\section*{How much more does an off-centre shaft leak through its sleeve?}

\textbf{Question.} The shaft of a scrubber pump passes through a plain sleeve, and water leaks along the clearance. The mean radius is 25 mm, the radial gap 0.025 mm, the length 5 mm and the pressure difference 100 kPa. The shaft is either at rest or turning at 150 rad/s. I have a rule that a relative eccentricity $e$ multiplies the laminar leak by $1+\frac32e^2$, so that a shaft touching one side leaks $5/2$ times as much as a centred one. The open area does not depend on the offset, so where does the factor come from? Which small parameters does it rest on, what are the leading corrections, and what replaces it when those parameters are large?

\bigskip
\textbf{Answer.} The factor is the circumferential average of the cube of the local gap, relative to the cube of the mean gap. A flux proportional to the $n$th power of the gap gives a factor at contact of $5/2$ for $n=3$, $3/2$ for $n=2$ and $1$ for $n=1$. As derived below, these exponents belong to a long viscous slit, a short viscous slit and a slit dominated by inertial losses.

\subsection*{Premises and dimensionless groups}

Let the bore have radius $a$ and the shaft radius $b$, with mean radius $R=(a+b)/2$, mean gap $h=a-b$ and length $L$. The walls are rigid, and their axes are parallel and a fixed distance $d$ apart. The pressures at the two ends are uniform and differ by $\Delta p$. The flow is steady and laminar, without slip. I model the water as an incompressible Newtonian liquid with an assumed density $\rho$ of 1000 kg/m$^3$ and an assumed viscosity $\mu$ of 0.001 Pa\,s, so the numbers are those of this model.

With the volume flow $Q$ and the angular speed $\Omega$, there are nine quantities ($Q$, $\Delta p$, $\mu$, $\rho$, $R$, $h$, $L$, $d$, $\Omega$) in three dimensions. Buckingham's theorem leaves six groups. Define the scales
\begin{equation}
v_0=\frac{h^2\Delta p}{12\mu L},\qquad Q_0=2\pi Rhv_0=\frac{\pi Rh^3\Delta p}{6\mu L}.
\label{scales}
\end{equation}
Then $\Phi=Q/Q_0$ is a function of
\begin{equation}
e=\frac dh,\quad \delta=\frac hR,\quad \lambda=\frac hL,\quad
\Lambda=\frac{K\rho v_0^2}{2\Delta p}=\frac{K\rho h^4\Delta p}{288\mu^2L^2},\quad
S=\frac{\mu\Omega L^2}{h^2\Delta p}.
\label{groups}
\end{equation}
Here $K$ is an end-loss coefficient, assumed to be 1.5. The groups measure offset, curvature, shortness, inertia and rotation. The eccentricity factor is $F(e)=Q(e)/Q(0)$ at fixed values of the other four. I derive the effect of each of those four with the remaining three switched off.

\subsection*{The cubic law and the limits in $e$}

Measure the angle $\theta$ from the widest point. For $\delta\ll1$ the local gap is $w=hH$ with $H=1+e\cos\theta$ and $0\le e\le1$. Angle brackets denote the average over $\theta$. Odd powers of the cosine average to zero, and the binomial theorem gives
\begin{equation}
\langle H^n\rangle=\sum_{0\le j\le n/2}\binom{n}{2j}\binom{2j}{j}\left(\frac e2\right)^{2j}.
\label{moments}
\end{equation}

Each piece of the annulus is a plane slit under the same gradient $G=\Delta p/L$. With $y$ measured from mid-gap, the axial velocity obeys $\mu\,\partial_y^2u=-G$. The velocity and the flow $q$ per unit circumference are therefore
\begin{equation}
u=\frac{G}{2\mu}\left(\frac{w^2}{4}-y^2\right),\qquad q=\frac{Gw^3}{12\mu}.
\label{slit}
\end{equation}
Since $Q=2\pi R\langle q\rangle$, the centred leak is $Q_0$ and
\begin{equation}
F=\langle H^3\rangle=1+\tfrac32e^2 .
\label{main}
\end{equation}
The area is proportional to $\langle H\rangle=1$ and stays fixed. The cube is convex, so the wide side gains more flow than the narrow side loses.

For small $e$ there is no linear term, because reversing the offset amounts to turning the assembly through half a revolution. The leak is up by a tenth at $e=15^{-1/2}$, or 0.258. The two terms of \eqref{main} cross at $e=\sqrt{2/3}$, or 0.816, where the leak has doubled. Near contact, with $\epsilon=1-e$, the factor is $\frac52-3\epsilon+\frac32\epsilon^2$ and approaches $5/2$ linearly. Integrating $H^3$ over $|\theta|<\pi/2$ gives the share carried by the wide half,
\begin{equation}
\frac12+\frac{3e+\frac23e^3}{\pi\left(1+\frac32e^2\right)},
\end{equation}
which reaches 96.7 per cent at contact.

\subsection*{Curvature: small and large $\delta$}

Take polar coordinates about the point midway between the axes. Fully developed flow obeys
\begin{equation}
\partial_r^2u+\frac1r\,\partial_ru+\frac1{r^2}\,\partial_\theta^2u=-\frac G\mu
\end{equation}
between the walls $r_\pm=\pm\frac12d\cos\theta+\left[(R\pm h/2)^2-\frac14d^2\sin^2\theta\right]^{1/2}$. Through relative order $\delta^2$, the gap $w=r_+-r_-$ and the mid-radius $m=(r_++r_-)/2$ are
\begin{equation}
w=h\left(H+\tfrac18\delta^2e^2\sin^2\theta\right),\qquad
m=R\left(1-\tfrac18\delta^2e^2\sin^2\theta\right).
\end{equation}
First omit the angular derivative. The solution is $-Gr^2/4\mu+A\ln r+B$, with $A$ and $B$ fixed by no slip, and it carries
\begin{equation}
\frac{dQ}{d\theta}=\frac{G}{16\mu}\left[r_+^4-r_-^4-\frac{(r_+^2-r_-^2)^2}{\ln(r_+/r_-)}\right]
=\frac{Gmw^3}{12\mu}\left(1+\frac{w^2}{60m^2}+\dots\right).
\label{sector}
\end{equation}
Now restore the angular derivative, evaluated on the parabola \eqref{slit}. It is uniform across the gap and acts as an extra pressure gradient, multiplying the local flow by $1+\delta^2\partial_\theta^2(H^2)/8$. Integration by parts turns $\langle H^3\partial_\theta^2(H^2)\rangle/8$ into $-\frac34e^2\langle H^3\sin^2\theta\rangle$. The changes from gap, mid-radius, wall curvature and angular shear add, in that order, to
\begin{equation}
\delta^2\left[\tfrac38e^2\langle H^2\sin^2\theta\rangle-\tfrac18e^2\langle H^3\sin^2\theta\rangle
+\tfrac1{60}\langle H^5\rangle-\tfrac34e^2\langle H^3\sin^2\theta\rangle\right].
\end{equation}
With $\langle H^2\sin^2\theta\rangle=\frac12+\frac18e^2$, $\langle H^3\sin^2\theta\rangle=\frac12+\frac38e^2$ and \eqref{moments}, this gives
\begin{equation}
\Phi\simeq1+\tfrac32e^2+\delta^2\left(\frac1{60}-\frac{e^2}6-\frac{e^4}4\right),\qquad
F(1)\simeq\frac52-\frac{53}{120}\delta^2 .
\label{curv}
\end{equation}
The correction term reaches one per cent of $5/2$ at a $\delta$ of 0.24.

The opposite limit is a thin shaft, $k=b/a\to0$, for which $\delta=2(1-k)/(1+k)\to2$. By the first form of \eqref{sector}, the centred leak is the flow through the empty bore, $\pi Ga^4/8\mu$, times
\begin{equation}
P(k)=1-k^4-\frac{(1-k^2)^2}{\ln(1/k)}.
\end{equation}
The empty-bore velocity solves the same Poisson equation and is non-negative on the shaft surface. By the maximum principle it bounds the annular velocity for every offset, so $F\le1/P$. This bound drops below $5/2$ when $k$ is below 0.22, that is, when $\delta$ exceeds 1.28. For $k\to0$ it behaves as $1+1/\ln(1/k)$, so any gain from eccentricity disappears.

\subsection*{Sleeve length: small and large $\lambda$}

Let both ends open into spaces much wider than the gap. In creeping flow the local gap then sets the length scale of an end region, and by dimensions its extra pressure drop is a multiple of $\mu q/w^2$. As a model, put this resistance in series with that of the slit:
\begin{equation}
\Delta p=\frac{12\mu q\,(L+cw)}{w^3},\qquad
\Phi=\left\langle\frac{H^3}{1+\kappa H}\right\rangle,\qquad \kappa=c\lambda .
\end{equation}
The coefficient $c$ covers both ends and is assumed to be 1. For small $\kappa$ the average is $\langle H^3\rangle-\kappa\langle H^4\rangle$, and for large $\kappa$ it is $\langle H^2\rangle/\kappa-\langle H\rangle/\kappa^2$. Dividing by the centred value $1/(1+\kappa)$ gives
\begin{equation}
F\simeq
\begin{cases}
1+\frac32e^2-\kappa\left(\frac32e^2+\frac38e^4\right), & \kappa\ll1,\\[4pt]
1+\frac12e^2+e^2/(2\kappa), & \kappa\gg1.
\end{cases}
\label{ends}
\end{equation}
At contact the factor starts as $\frac52-\frac{15}8\kappa$ and tends to $3/2$, a limit independent of $c$. The two resistances are equal where $\kappa H=1$. The crossover thus lies at $\kappa=1$ for a centred shaft and at $\kappa=1/2$ on the wide side of a touching one.

\subsection*{Inertia: small and large $\Lambda$}

Take $h\ll L\ll R$. Pressure differences of order $\Delta p$ drive a circumferential flow over a distance $R$ through a width $L$, and an axial flow over a distance $L$ through a width $R$. The ratio of these flows is of order $(L/R)^2$, so I treat each angular strip as an independent channel. In this model a strip with mean velocity $v$ has laminar friction and an end loss with constant $K$:
\begin{equation}
\Delta p=\frac{12\mu Lv}{w^2}+\frac12K\rho v^2 .
\end{equation}
With $f=v/v_0$ this reads $f/H^2+\Lambda f^2=1$. The positive root gives
\begin{equation}
\Phi=\langle Hf\rangle=\left\langle\frac{2H^3}{1+\sqrt{1+4\Lambda H^4}}\right\rangle .
\label{inertia}
\end{equation}

For small $\Lambda$, $\Phi\simeq\langle H^3\rangle-\Lambda\langle H^7\rangle$. Division by the centred value $1-\Lambda$ yields
\begin{equation}
F\simeq1+\tfrac32e^2-\Lambda\left(9e^2+\tfrac{105}8e^4+\tfrac{35}{16}e^6\right),\qquad
F(1)\simeq\frac52-\frac{389}{16}\Lambda .
\label{smallL}
\end{equation}
The two losses in a strip are equal when $\Lambda H^4=2$. A centred shaft crosses over at $\Lambda=2$, whereas the wide side of a touching shaft does so at $\Lambda=1/8$. Solving \eqref{inertia} numerically, $F(1)$ falls to $7/4$, halfway between $5/2$ and $1$, at a value $\Lambda_{1/2}$ of 0.091.

For $\Lambda(1-e)^4\gg1$, every strip has $f\simeq\Lambda^{-1/2}-1/(2\Lambda H^2)$. Using $\langle1/H\rangle=(1-e^2)^{-1/2}$,
\begin{equation}
F\simeq1-\frac1{2\sqrt\Lambda}\left(\frac1{\sqrt{1-e^2}}-1\right).
\label{largeL}
\end{equation}
At leading order the velocity is $\sqrt{2\Delta p/K\rho}$ all round, and the leak follows the open area. The limit $F=1$ is approached from below, because friction on the narrow side outweighs the relief on the wide side.

At contact \eqref{largeL} is replaced by another power, since a viscous sector survives around the contact line. Write $\sqrt\Lambda\,f=g(s)$, with $s=2\sqrt\Lambda\,H^2$ and $g(s)=s/(1+\sqrt{1+s^2})$. Near $\theta=\pi$ put $\varphi=\pi-\theta$, so that $H\simeq\varphi^2/2$. The substitution $s=t^4$ in the deficit $\langle H(1-g)\rangle$ gives
\begin{equation}
F(1)\simeq1-C\Lambda^{-3/8},\qquad
C=\frac{2^{-1/4}}{\pi}\int_0^\infty t^2\left[1-g(t^4)\right]dt ,
\end{equation}
where $C$ evaluates to 0.315. The centred leak has a relative deficit of order $\Lambda^{-1/2}$, which decays faster and does not enter this term.

\subsection*{Rotation: small and large $S$}

Let the shaft turn towards increasing $\theta$, with $e<1$ and a gap full of liquid. Drop inertia, taking $\rho\Omega h^2/\mu=288\Lambda S/K$ to be small as well as $\Lambda$. With $z$ measured from the inlet, the Reynolds lubrication equation is
\begin{equation}
\frac1{R^2}\,\partial_\theta\!\left(w^3\partial_\theta p\right)+\partial_z\!\left(w^3\partial_zp\right)=6\mu\Omega\,\frac{dw}{d\theta}.
\label{reynolds}
\end{equation}
Averaging over $\theta$ removes the first term and the right side, so $Q=-(\pi R/6\mu)\langle w^3\partial_zp\rangle$ is independent of $z$. Integrating this expression along the sleeve gives $QL=(\pi R/6\mu)\langle w^3\rangle\Delta p$. Hence \eqref{main} holds for any $S$ under these premises.

Rotation does change the pressure, on which the premise of a full gap depends. For $L\ll R\sqrt{1-e}$, drop the first term of \eqref{reynolds}. With $\zeta=z/L$ and $p$ measured from the outlet pressure, two integrations give
\begin{equation}
p=\Delta p\,(1-\zeta)\left(1+3S\zeta\,\frac{e\sin\theta}{H^3}\right).
\end{equation}
This is non-negative everywhere if $3SM\le1$, where $M(e)$ is the maximum of $e|\sin\theta|/H^3$, reached at $\cos\theta=(1-\sqrt{1+24e^2})/4e$. For a liquid that does not cavitate at or above the outlet pressure, the gap therefore stays full up to the eccentricity $e_*$ that solves $3SM=1$.

For small $e$, $M\simeq e$. Near contact $H\simeq\epsilon+\varphi^2/2$, and the maximum lies at $\varphi^2=2\epsilon/5$. The two limits, which cross over where $3S$ is of order one, are
\begin{equation}
e_*\simeq\frac1{3S}\quad(S\gg1),\qquad
1-e_*\simeq\left[3\left(\tfrac56\right)^3\sqrt{\tfrac25}\;S\right]^{2/5}\quad(S\ll1).
\end{equation}

\subsection*{Numbers for your sleeve}

Equation \eqref{scales} gives a velocity $v_0$ of 1.04 m/s and a centred leak $Q_0$ of 4.09 cm$^3$/s. The cubic law raises this to 10.2 cm$^3$/s at contact. The groups $\delta$, $\lambda$ and $\Lambda$ are 0.001, 0.005 and 0.0081. With the shaft at rest, the leading terms \eqref{curv}, \eqref{ends} and \eqref{smallL} lower the contact factor by 0.18 parts per million for curvature, 0.38 per cent for the viscous ends and 7.9 per cent for inertia.

Inertia is the largest of the three. Its term scales as $h^4$ and the end term as $h$, so they would be equal at a gap of 0.0090 mm. Evaluating \eqref{inertia} in full at your $R$, $L$ and $\Delta p$ gives:

\begin{center}
\begin{tabular}{ccccc}
$h$ (mm) & $\Lambda$ & centred (cm$^3$/s) & touching (cm$^3$/s) & $F(1)$\\
\hline
0.015 & 0.0011 & 0.883 & 2.18 & 2.48\\
0.025 & 0.0081 & 4.06 & 9.48 & 2.34\\
0.04 & 0.0533 & 15.9 & 30.5 & 1.91\\
0.06 & 0.2700 & 46.3 & 66.9 & 1.44
\end{tabular}
\end{center}

Your sleeve has a contact factor of 2.34 in this model. Since $\Lambda\propto h^4\Delta p$, the factor would fall to $7/4$ if the gap widened to 0.046 mm at the present pressure, or if the pressure difference rose 11-fold at the present gap.

The eccentricity factor falls from the plateau $1+\frac32e^2$ of the cubic law to about $1$ as inertia takes over and the leak comes to follow the open area. The curves show $F$ against $\Lambda$ from \eqref{inertia} for $e=1/2$, $3/4$ and $1$, with curvature, viscous ends and rotation switched off. Your sleeve, at a $\Lambda$ of 0.0081, lies near the start of the fall, and the contact curve is halfway down at the $\Lambda_{1/2}$ of 0.091.

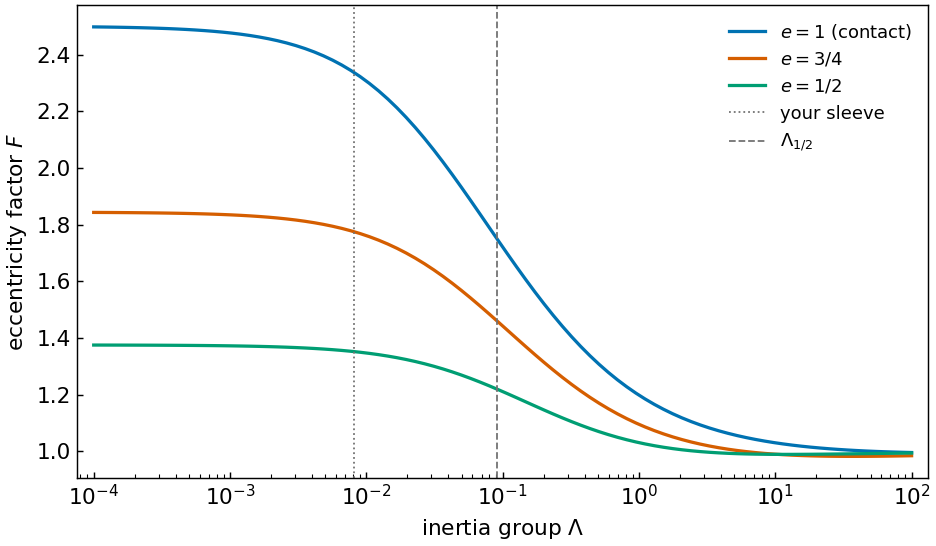

With the shaft turning, $S$ is 0.060 and $\rho\Omega h^2/\mu$ is 0.094. In the inertia-free, short-sleeve model the gap stays full up to an eccentricity $e_*$ of 0.69. Up to there the leak equals that of the resting shaft, and at $e_*$ it is 1.7 times the centred value.